# Curvature of the base-emitter voltage with temperature

## Conventions and premises

$T$ is absolute temperature, $q>0$ the elementary charge, $k_B$ the Boltzmann constant, $V_T=k_BT/q$ the thermal voltage and $\ln$ the natural logarithm. The transistor is npn. $V_{BE}$ is the base potential minus the emitter potential, and $I_C$ is positive into the collector. $T_0$ is a fixed reference temperature.

Premises for the transistor:

1. Carriers are non-degenerate. Both bands are parabolic, with temperature-independent effective masses.
2. The neutral base has uniform, fully ionized doping $N_B$, fixed width $W$ and emitter area $A$. Injection is low, the base is field-free, and recombination in it is left out.
3. The electron density obeys the junction law at the emitter edge and is zero at the collector edge.
4. The electron mobility in the base follows $\mu\propto T^{-\nu}$, with constant $\nu$.
5. The band gap is linear in $T$ over the interval of use:
$$E_g(T)=E_g(T_0)-a\,(T-T_0).$$
6. Series resistances and base currents are zero.

## Step 1: temperature law of the saturation current

**Intrinsic density.** A parabolic band has a density of states proportional to $\sqrt{\varepsilon}$, where $\varepsilon$ is the energy measured from the band edge into the band. With Boltzmann occupation, each carrier density contains the factor
$$\int_0^\infty \sqrt{\varepsilon}\;e^{-\varepsilon/(k_BT)}\,d\varepsilon=\frac{\sqrt{\pi}}{2}\,(k_BT)^{3/2}.$$
In the equilibrium product of electron and hole densities the Fermi level cancels. With a temperature-independent constant $K$,
$$n_i^2=K\,T^3\,e^{-E_g(T)/(k_BT)}.$$

**Transport.** Let $z$ run from the emitter edge, $z=0$, to the collector edge, $z=W$. Steady diffusion without recombination gives $n''(z)=0$, so $n(z)$ is a straight line. Its end values are
$$n(0)=\frac{n_i^2}{N_B}\,e^{V_{BE}/V_T},\qquad n(W)=0.$$
With diffusion coefficient $D$, the collector current is $qAD\,n(0)/W$. Hence
$$I_C=I_S\,e^{V_{BE}/V_T},\qquad I_S=\frac{qAD\,n_i^2}{N_BW}.\tag{1}$$

**Powers of $T$.** The Einstein relation for non-degenerate carriers, $D=V_T\mu$, gives $D\propto T^{1-\nu}$. Together with the factor $T^3$ in $n_i^2$,
$$I_S\propto T^{4-\nu}\,e^{-E_g(T)/(k_BT)}.$$

**Gap.** Premise 5 splits the exponent into two parts:
$$-\frac{E_g(T)}{k_BT}=-\frac{E_g(T_0)+aT_0}{k_BT}+\frac{a}{k_B}.$$
The last term does not depend on $T$ and joins the prefactor. With a constant $C$,
$$I_S(T)=C\,T^{\eta}\,e^{-qV_{G0}/(k_BT)},\qquad \eta=4-\nu,\qquad V_{G0}=\frac{E_g(T_0)+aT_0}{q}.\tag{2}$$
Thus $qV_{G0}$ is the intercept at $T=0$ of the line in premise 5. It exceeds $E_g(T_0)$ by $aT_0$ when $a>0$.

## Step 2: temperature law of the bias current

Let the collector current follow a power law with constants $B$ and $m$:
$$I_C(T)=B\,T^m.\tag{3}$$

A bias cell proportional to temperature has $m=1$. To show this, take two transistors Q1 and Q2 at the same temperature and with equal collector currents. Q2 has $r>1$ times the emitter area of Q1 and is otherwise identical, so its saturation current is $rI_S$. Equation (1) gives
$$V_{BE1}-V_{BE2}=V_T\ln\frac{I_C}{I_S}-V_T\ln\frac{I_C}{rI_S}=V_T\ln r.$$
The bases are joined. The emitter of Q1 is grounded, and the emitter of Q2 reaches ground through a temperature-independent resistor $R$. The loop therefore places $V_T\ln r$ across $R$. Since base currents are zero, the current in $R$ is the collector current:
$$I_C=\frac{V_T\ln r}{R}=\frac{k_B\ln r}{qR}\,T.\tag{4}$$
This is equation (3) with $m=1$. Below, $V_{BE}$ means the voltage of Q1.

## Step 3: the base-emitter voltage

Solve equation (1) for the voltage and insert (2) and (3):
$$V_{BE}(T)=\frac{k_BT}{q}\ln\frac{I_C}{I_S}
=V_{G0}+\frac{k_BT}{q}\left[\ln\frac{B}{C}-(\eta-m)\ln T\right].\tag{5}$$
Here $B/C$ and $T$ stand for their numerical values in one consistent set of units. A change of units shifts the two terms in the bracket by opposite amounts, so the bracket is unchanged.

Write (5) at $T_0$ and multiply by $T/T_0$:
$$\frac{T}{T_0}V_{BE}(T_0)=\frac{T}{T_0}V_{G0}+\frac{k_BT}{q}\left[\ln\frac{B}{C}-(\eta-m)\ln T_0\right].$$
Subtract this from (5). The unknown $\ln(B/C)$ cancels, and the two temperature logarithms combine:
$$\boxed{V_{BE}(T)=V_{G0}\left(1-\frac{T}{T_0}\right)+V_{BE}(T_0)\frac{T}{T_0}-(\eta-m)\frac{k_BT}{q}\ln\frac{T}{T_0}}\tag{6}$$

The first two terms form a straight line in $T$. The curvature comes from the third.

## Step 4: slope and curvature

Since $\dfrac{d}{dT}\left[T\ln(T/T_0)\right]=\ln(T/T_0)+1$,
$$\frac{dV_{BE}}{dT}=-\frac{V_{G0}-V_{BE}(T_0)}{T_0}-(\eta-m)\frac{k_B}{q}\left[1+\ln\frac{T}{T_0}\right].\tag{7}$$
A second derivative gives
$$\frac{d^2V_{BE}}{dT^2}=-(\eta-m)\frac{k_B}{qT}.\tag{8}$$

- For $\eta>m$ the curve is concave.
- For $\eta=m$ it is a straight line.
- For $\eta>1$, replacing a constant current ($m=0$) by one proportional to temperature ($m=1$) multiplies the curvature by $(\eta-1)/\eta$, which is less than 1.

## Step 5: extraction of the exponent

Take $V_{BE}$ at $T_0-h$, $T_0$ and $T_0+h$, with $0<h<T_0$ and all three temperatures inside the interval of premise 5. Form the second difference
$$S=V_{BE}(T_0+h)+V_{BE}(T_0-h)-2V_{BE}(T_0).$$
The straight line in (6) cancels, and with it $V_{G0}$. What remains is
$$S=-(\eta-m)\frac{k_B}{q}\,\Lambda,$$
$$\Lambda=(T_0+h)\ln\left(1+\frac{h}{T_0}\right)+(T_0-h)\ln\left(1-\frac{h}{T_0}\right).$$
The function $T\ln(T/T_0)$ is zero at $T_0$ and has second derivative $1/T>0$. By strict convexity $\Lambda>0$, so division is allowed:
$$\eta=m-\frac{qS}{k_B\Lambda}.\tag{9}$$
Three voltages and the known bias exponent $m$ thus fix $\eta$ without a value for the gap.

## Step 6: curvature left in a bandgap reference

A copy of the current (4) flows through a second temperature-independent resistor $\rho R$. Its voltage is $\rho V_T\ln r$. Added to $V_{BE}$, it gives
$$V_{REF}(T)=V_{BE}(T)+G\,V_T(T),\qquad G=\rho\ln r.$$
Require zero slope at $T_0$. With (7) at $T=T_0$,
$$G=\frac{V_{G0}-V_{BE}(T_0)}{V_T(T_0)}+\eta-m.\tag{10}$$
Insert (6) and (10). The terms $V_{G0}T/T_0$ and $V_{BE}(T_0)T/T_0$ cancel, which leaves
$$V_{REF}(T)=V_{G0}+(\eta-m)\frac{k_BT}{q}\left[1-\ln\frac{T}{T_0}\right].\tag{11}$$
Its derivative is $-(\eta-m)(k_B/q)\ln(T/T_0)$. For $\eta>m$ this is positive below $T_0$ and negative above it, so $V_{REF}$ has its maximum at $T_0$.

With $x=T/T_0$, the deviation from the maximum is
$$V_{REF}(T)-V_{REF}(T_0)=-(\eta-m)V_T(T_0)\left[1-x+x\ln x\right].\tag{12}$$
The bracket equals $\displaystyle\int_1^x\frac{x-t}{t}\,dt$, which is positive for every positive $x\neq1$.

## Numerical illustration: silicon reference with proportional-to-temperature bias

**Inputs.** The reference temperature is 300 K. The silicon gap there is 1.12 eV (compiled value, Wing 2021), taken as the gap of the base. The model uses an assumed gap slope $a$ = 0.27 meV/K and an assumed mobility exponent $\nu$ = 0.5. The given voltage is $V_{BE}(T_0)$ = 0.65 V, and the area ratio is $r$ = 8. Premise 5 is taken to hold from 250 K to 400 K.

**Parameters.** Equation (2) gives $V_{G0}$ = 1.201 V and $\eta$ = 3.5. With $m=1$, $\eta-m$ = 2.5. The thermal voltage at $T_0$ is 25.85 mV.

**Slope and curvature at $T_0$.** Equation (7) gives −2.05 mV/K. Equation (8) gives −7.18 × 10⁻⁴ mV/K². The curvature is 0.714 times that for a constant collector current.

**Resistor ratio.** Equation (10) gives $G$ = 23.81, hence $\rho=G/\ln r$ = 11.45.

**Voltages from (6) and (11), deviations from (12).**

| $T$ (K) | $V_{BE}$ (V) | $V_{REF}$ (V) | $V_{REF}(T)-V_{REF}(T_0)$ (mV) |
|---|---|---|---|
| 250 | 0.7517 | 1.2647 | −0.952 |
| 300 | 0.6500 | 1.2656 | 0 |
| 400 | 0.4415 | 1.2624 | −3.25 |

The reference voltage of this model therefore spans 3.25 mV between 250 K and 400 K: its maximum lies at 300 K and its minimum at the hot end. The span rests on the assumed $\nu$ through $\eta$. By (12) it does not depend on $V_{G0}$ or $V_{BE}(T_0)$ once $G$ satisfies (10).

Temperature $T$ runs from 250 K to 400 K in the plot of the deviation (12), drawn for the assumed $\nu$ = 0.5 and two larger values, with $m=1$ and $T_0$ = 300 K held fixed and $G$ set by (10) for each $\nu$. All three curves have their maximum at $T_0$ and are lowest at the hot end. A larger $\nu$ makes the curve flatter.

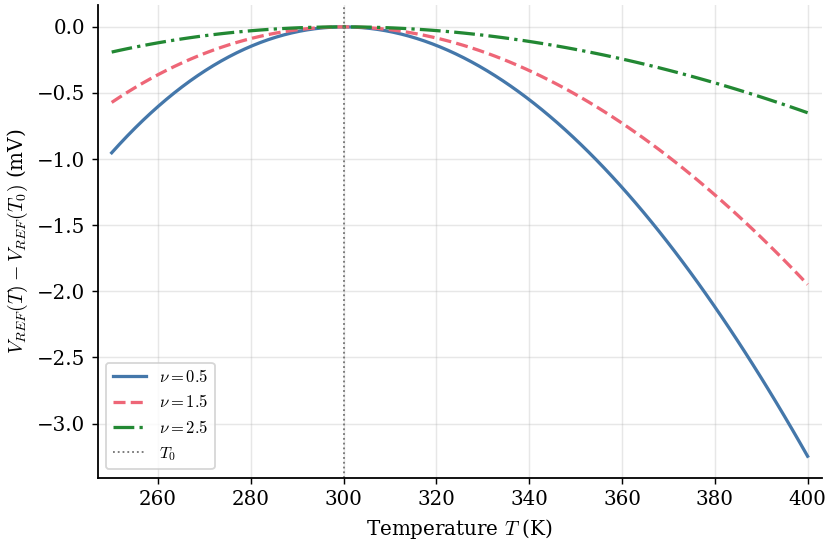

